# High-spin restricted open-shell Hartree–Fock: energy and orbital-energy sum rule

**Conventions.** Spatial orbitals are orthonormal. Closed orbitals $i,j$ hold two electrons each; open orbitals $t,u$ hold one electron each, all of spin $\alpha$. Labels $p,q$ stand for any orbital. With $g(1,2)$ the Coulomb repulsion of two electrons,

$$(pq|rs)=\iint \phi_p^*(1)\phi_q(1)\,g(1,2)\,\phi_r^*(2)\phi_s(2)\,d1\,d2,$$

$$J_{pq}=(pp|qq),\qquad K_{pq}=(pq|qp),\qquad J_{pp}=K_{pp}.$$

The diagonal one-electron element is $h_p=\langle p|h|p\rangle$. A double sum runs over all ordered pairs, equal indices included. $E$ is the electronic energy, without nuclear repulsion.

## Problem 1. The energy of the determinant

Starting from the Slater–Condon rule for one determinant, derive $E$ in terms of spatial orbitals.

**Solution.** For occupied spin orbitals $A,B$ with spins $\sigma_A,\sigma_B$, the rule reads

$$E=\sum_A h_A+\tfrac12\sum_{AB}\left(J_{AB}-\delta_{\sigma_A\sigma_B}K_{AB}\right).$$

The one-electron part is $2\sum_i h_i+\sum_t h_t$. The pair part splits into three kinds.

- **Closed–closed.** An ordered pair $(i,j)$ has four spin combinations. All four carry $J_{ij}$ and two carry $K_{ij}$, so the contribution is $\tfrac12(4J_{ij}-2K_{ij})=2J_{ij}-K_{ij}$.
- **Closed–open.** The orders $(i,t)$ and $(t,i)$ cancel the factor $\tfrac12$. Both electrons in $i$ repel the one in $t$, and one of them has its spin. The contribution is $2J_{it}-K_{it}$.
- **Open–open.** All spins are equal, which gives $\tfrac12(J_{tu}-K_{tu})$ per ordered pair.

Hence

$$\boxed{E=2\sum_i h_i+\sum_t h_t+\sum_{ij}(2J_{ij}-K_{ij})+\sum_{it}(2J_{it}-K_{it})+\tfrac12\sum_{tu}(J_{tu}-K_{tu})}$$

## Problem 2. The sum rule

Write the diagonal elements of the Fock operators $F^\alpha$ and $F^\beta$, and express $E$ through them.

**Solution.** An electron of spin $\alpha$ has exchange with every $\alpha$ electron, closed or open. One of spin $\beta$ has exchange with the closed shell's $\beta$ electrons only. Therefore

$$F^\alpha_{pp}=h_p+\sum_j(2J_{pj}-K_{pj})+\sum_u(J_{pu}-K_{pu}),$$

$$F^\beta_{pp}=h_p+\sum_j(2J_{pj}-K_{pj})+\sum_u J_{pu}.$$

For a closed orbital the mean of the two gives

$$h_i+\tfrac12(F^\alpha+F^\beta)_{ii}=2h_i+\sum_j(2J_{ij}-K_{ij})+\tfrac12\sum_u(2J_{iu}-K_{iu}).$$

For an open orbital,

$$\tfrac12(h_t+F^\alpha_{tt})=h_t+\tfrac12\sum_j(2J_{tj}-K_{tj})+\tfrac12\sum_u(J_{tu}-K_{tu}).$$

Summing the first line over $i$ and the second over $t$, the two halves of the closed–open term add up to one whole. The result is the energy of Problem 1:

$$\boxed{E=\sum_i\left[h_i+\tfrac12(F^\alpha+F^\beta)_{ii}\right]+\tfrac12\sum_t\left[h_t+F^\alpha_{tt}\right]}$$

Let $S=\sum_i(F^\alpha+F^\beta)_{ii}+\sum_t F^\alpha_{tt}$ be the sum of Fock elements over the occupied spin orbitals, and $E_1=2\sum_i h_i+\sum_t h_t$. The rule then reads $E=\tfrac12(E_1+S)$. With the repulsion energy $E_2=E-E_1$ it follows that $S=E+E_2$: the bare sum $S$ counts the repulsion twice.

## Problem 3. A single operator for both shells

Suppose the open-shell orbital energies are taken from the mean operator $R=\tfrac12(F^\alpha+F^\beta)$ instead of $F^\alpha$. Find the corrected sum rule.

**Solution.** From Problem 2, $F^\beta_{tt}-F^\alpha_{tt}=\sum_u K_{tu}$, so $F^\alpha_{tt}=R_{tt}-\tfrac12\sum_u K_{tu}$. Insertion gives

$$E=\sum_i(h_i+R_{ii})+\tfrac12\sum_t(h_t+R_{tt})-\tfrac14\sum_{tu}K_{tu}.$$

The term $u=t$ belongs to the last sum.

## Problem 4. Invariance inside each shell

Show that $E$ is unchanged when the closed orbitals are mixed unitarily among themselves, and the open orbitals among themselves.

**Solution.** Define one kernel per shell,

$$\rho_c(1,2)=\sum_i\phi_i(1)\phi_i^*(2),\qquad \rho_o(1,2)=\sum_t\phi_t(1)\phi_t^*(2).$$

Let $\phi_t'=\sum_u\phi_u U_{ut}$ with $UU^\dagger=1$. Then

$$\sum_t\phi_t'(1)\phi_t'^*(2)=\sum_{uv}\phi_u(1)\,(UU^\dagger)_{uv}\,\phi_v^*(2)=\rho_o(1,2),$$

where $v$ is also an open label. The same holds for $\rho_c$. The sums in $E$ depend on the orbitals through these kernels alone. For shells $X,Y$,

$$\sum_{p\in X,\,q\in Y}J_{pq}=\iint\rho_X(1,1)\,g\,\rho_Y(2,2)\,d1\,d2,$$

$$\sum_{p\in X,\,q\in Y}K_{pq}=\iint\rho_Y(1,2)\,g\,\rho_X(2,1)\,d1\,d2,$$

and the sum of $h_p$ over a shell is a trace of $h$ with that shell's kernel. So $E$ is invariant. The Fock operators are built from the same kernels, so each shell's trace in the sum rule is invariant too.

## Problem 5. Triplet O$_2$: shells and frozen core

In a minimal basis each oxygen atom carries 1s, 2s and three 2p functions. Take the triplet configuration with five doubly occupied $\sigma$ orbitals, a filled bonding $\pi_u$ pair and two $\alpha$ electrons in the antibonding $\pi_g$ pair. Count the shells, and reduce $E$ to the $\pi$ electrons with the $\sigma$ orbitals held fixed.

**Solution.** There are 10 basis functions and 16 electrons. Seven orbitals are closed (five $\sigma$, two $\pi_u$), two are open ($\pi_g$), and one $\sigma$ orbital is empty.

Let $c,c'$ label the closed $\sigma$ orbitals, and from here on let $i,j$ label the closed $\pi$ orbitals. In the closed–closed sum each pair $(c,i)$ occurs in both orders and gives $2(2J_{ic}-K_{ic})$; each pair $(c,t)$ gives $2J_{tc}-K_{tc}$. These are the occupation numbers 2 and 1 times one and the same expression, so the core enters through

$$\tilde h_p=h_p+\sum_c(2J_{pc}-K_{pc}),\qquad E=E_{\text{core}}+E_\pi,$$

$$E_{\text{core}}=2\sum_c h_c+\sum_{cc'}(2J_{cc'}-K_{cc'}).$$

$E_\pi$ has the form of Problem 1 with $\tilde h$ in place of $h$, two closed orbitals and two open ones. The sum rule holds for it with the same replacement.

## Problem 6. Integrals of a $\pi$ model

Let $L_x,L_y,R_x,R_y$ be orthonormal $\pi$ functions on the left and right atom. The model assumes the following.

- The diagonal element of $\tilde h$ is $w$. The element between $L_x$ and $R_x$, and between $L_y$ and $R_y$, is $-\tau$.
- Products of functions on different atoms are dropped from the repulsion integrals.
- On one atom $(xx|xx)=U$ and $(xy|xy)=\kappa$. Rotational symmetry about the axis then requires $(xx|yy)=U-2\kappa$.
- Between atoms, $(xx|xx)=(xx|yy)=\gamma$ and $(xy|xy)=0$.

Find the orbitals and their $J$ and $K$.

**Solution.** Inversion and reflection symmetry leave one combination per species, which fixes the orbitals:

$$b_x=\frac{L_x+R_x}{\sqrt2},\qquad a_x=\frac{L_x-R_x}{\sqrt2},$$

and likewise for $y$. The $b$ orbitals are closed, with $\tilde h_b=w-\tau$; the $a$ orbitals are open, with $\tilde h_a=w+\tau$.

The densities $b_x^2$ and $a_x^2$ both reduce to $\tfrac12(L_x^2+R_x^2)$, while $b_xa_x$ reduces to $\tfrac12(L_x^2-R_x^2)$. Products of an $x$ and a $y$ orbital reduce to $\tfrac12(L_xL_y\pm R_xR_y)$. Hence:

| Pair | $J$ | $K$ |
|---|---|---|
| an orbital with itself | $\tfrac12(U+\gamma)$ | $\tfrac12(U+\gamma)$ |
| $b$ and $a$, same direction | $\tfrac12(U+\gamma)$ | $\tfrac12(U-\gamma)$ |
| any two, different directions | $\tfrac12(U+\gamma)-\kappa$ | $\tfrac12\kappa$ |

## Problem 7. The $\pi$ energy of triplet O$_2$ by both routes

Use the assumed parameters $w=$ −75 eV, $\tau=$ 5 eV, $U=$ 16 eV, $\gamma=$ 10 eV and $\kappa=$ 1 eV. Evaluate $E_\pi$ from the pair sums and from the sum rule, and check the invariance for complex open orbitals.

**Solution.** *Pair sums.* The table of Problem 6 gives

| Term | Formula | Value (eV) |
|---|---|---|
| one-electron | $6w-2\tau$ | -460.0 |
| closed–closed | $3U+3\gamma-5\kappa$ | 73.0 |
| closed–open | $3U+5\gamma-5\kappa$ | 93.0 |
| open–open | $\tfrac12(U+\gamma-3\kappa)$ | 11.5 |

The total is

$$E_\pi=6w-2\tau+\tfrac12(13U+17\gamma-23\kappa),$$

which equals -282.5 eV.

*Sum rule.* The Fock elements of Problem 2 become

| Element | Formula | Value (eV) |
|---|---|---|
| $F^\alpha_{bb}$ | $w-\tau+2U+3\gamma-4\kappa$ | -22.0 |
| $F^\beta_{bb}$ | $w-\tau+\tfrac12(5U+5\gamma-7\kappa)$ | -18.5 |
| $F^\alpha_{aa}$ | $w+\tau+2U+3\gamma-4\kappa$ | -12.0 |
| $F^\beta_{aa}$ | $w+\tau+\tfrac12(5U+7\gamma-7\kappa)$ | 1.5 |

With two orbitals in each shell,

$$E_\pi=2\left[\tilde h_b+\tfrac12(F^\alpha_{bb}+F^\beta_{bb})\right]+\left[\tilde h_a+F^\alpha_{aa}\right].$$

The closed shell gives -200.5 eV and the open shell -82.0 eV, together -282.5 eV, in agreement with the pair sums.

*Two wrong sums.* The bare sum $S$ is -105.0 eV; it exceeds $E_\pi$ by the repulsion energy, 177.5 eV. Using $R_{aa}$ for $F^\alpha_{aa}$ without the correction of Problem 3 gives -275.75 eV, too high by $\tfrac14(U+\gamma+\kappa)$, which is 6.75 eV.

*Complex open orbitals.* Let $a_\pm=(a_x\pm \mathrm{i}\,a_y)/\sqrt2$. Expanding the products gives

$$J_{+-}=\tfrac12(U+\gamma-\kappa),\qquad K_{+-}=\kappa.$$

Compared with the real pair, $J$ rises from 12.0 to 12.5 eV and $K$ from 0.5 to 1.0 eV. The open–open energy $J-K=\tfrac12(U+\gamma-3\kappa)$ stays at 11.5 eV, as the unitary invariance requires.

The Coulomb integral $J$ of the two open orbitals is compared with their pair energy $J-K$ as the orbitals are mixed into $\sqrt{1-\lambda}\,a_x+\mathrm{i}\sqrt{\lambda}\,a_y$ and $\mathrm{i}\sqrt{\lambda}\,a_x+\sqrt{1-\lambda}\,a_y$, with $U=$ 16 eV, $\gamma=$ 10 eV and $\kappa=$ 1 eV held fixed. From the real pair at $\lambda=0$ to the complex pair, equal to $a_\pm$ up to phase factors, at $\lambda=1/2$, $J$ rises steadily while $J-K$ stays constant, so $K$ rises by the same amount as $J$.

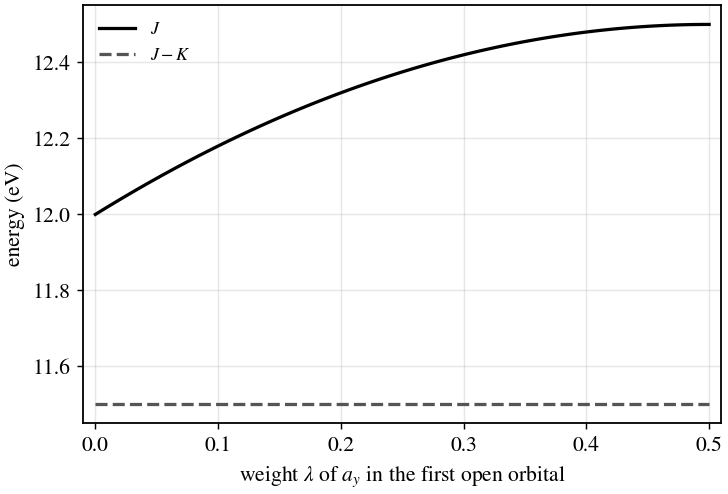

